# How to read an activation volume from a thickness curve

When silicon oxidizes, oxidant diffuses through the oxide and then reacts at the interface. Pressing on the wafer changes both steps. In this model of dry oxidation at 800 °C, with chosen volumes, the growth rates under two loads are compared to give an apparent volume $V_{raw}$. Hidden in it is $V_{int}$, the interface reaction's response to normal pressure.

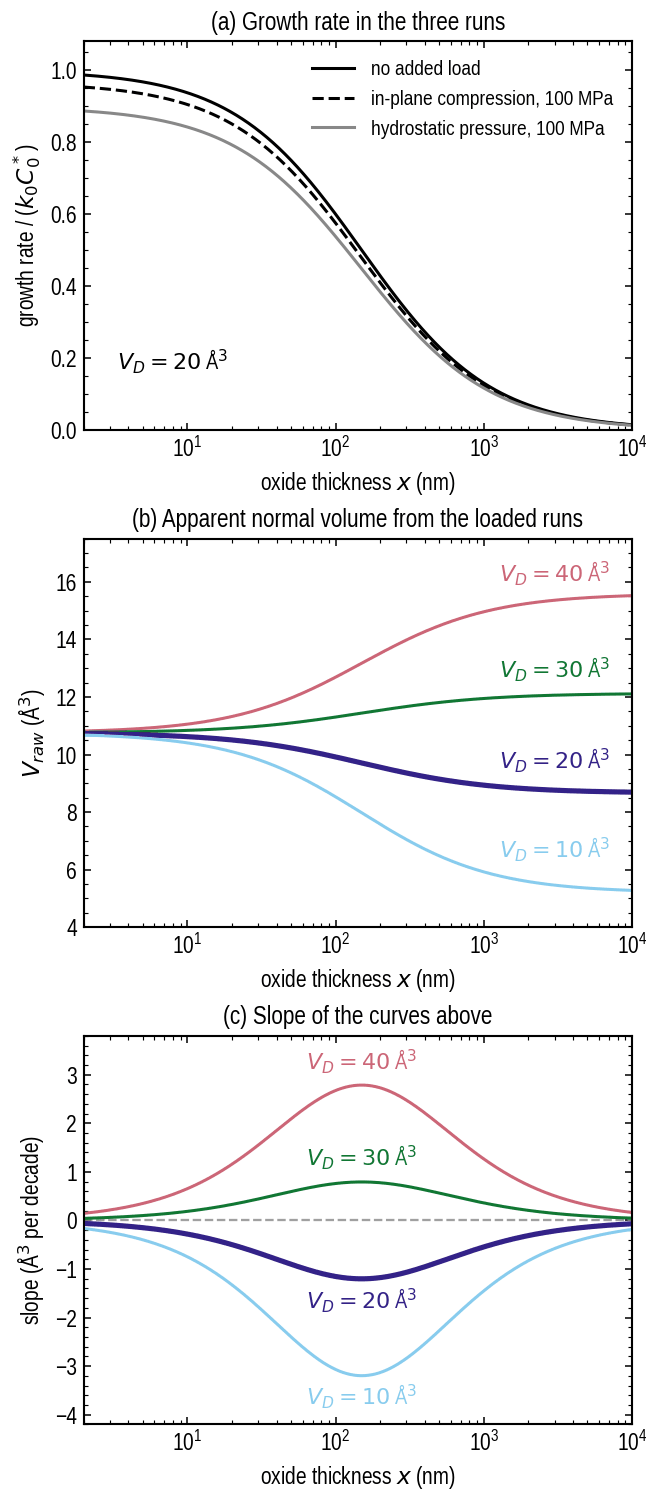

**1. Find the handover.** In (b), each curve passes from reaction control on the left to diffusion control on the right. Apart from a constant offset due to oxidant solubility, it is a weighted average of $V_{int}$ and $mV_D$. Here $V_D$ is the diffusion activation volume, and $m$ converts the difference between the loads into mean oxide stress. The weights are equal where the curves in (c) have their extrema. Read that thickness: it is the ratio of diffusivity to reaction constant.

**2. Use the extrema.** A slope ignores the constant offset. At the handover it equals

$$\frac{\ln 10}{4}\,(mV_D-V_{int}),$$

which is linear in $V_D$. Compare the dark blue trough with the green peak. They lie 2.0 Å$^3$ per decade apart, for a 10 Å$^3$ change in $V_D$, so

$$m=\frac{4}{\ln 10}\times\frac{2.0}{10}\approx0.347.$$

**3. Locate the balance.** The dashed zero line lies six tenths of the way from the trough up to the peak. The slope would therefore vanish at $V_D\approx20+0.6\times10=26$ Å$^3$, where $mV_D=V_{int}$. Hence

$$V_{int}\approx0.347\times26\approx9.0\ \text{Å}^3.$$

**4. Return to (b).** Read the level where the four curves meet at the left and subtract 9.0 Å$^3$. The remainder is the solubility offset, which even the thinnest oxide retains. With $V_D=26$ Å$^3$, the whole curve would stay flat at that left-hand level. A result can thus be independent of thickness and still be too large by the full offset.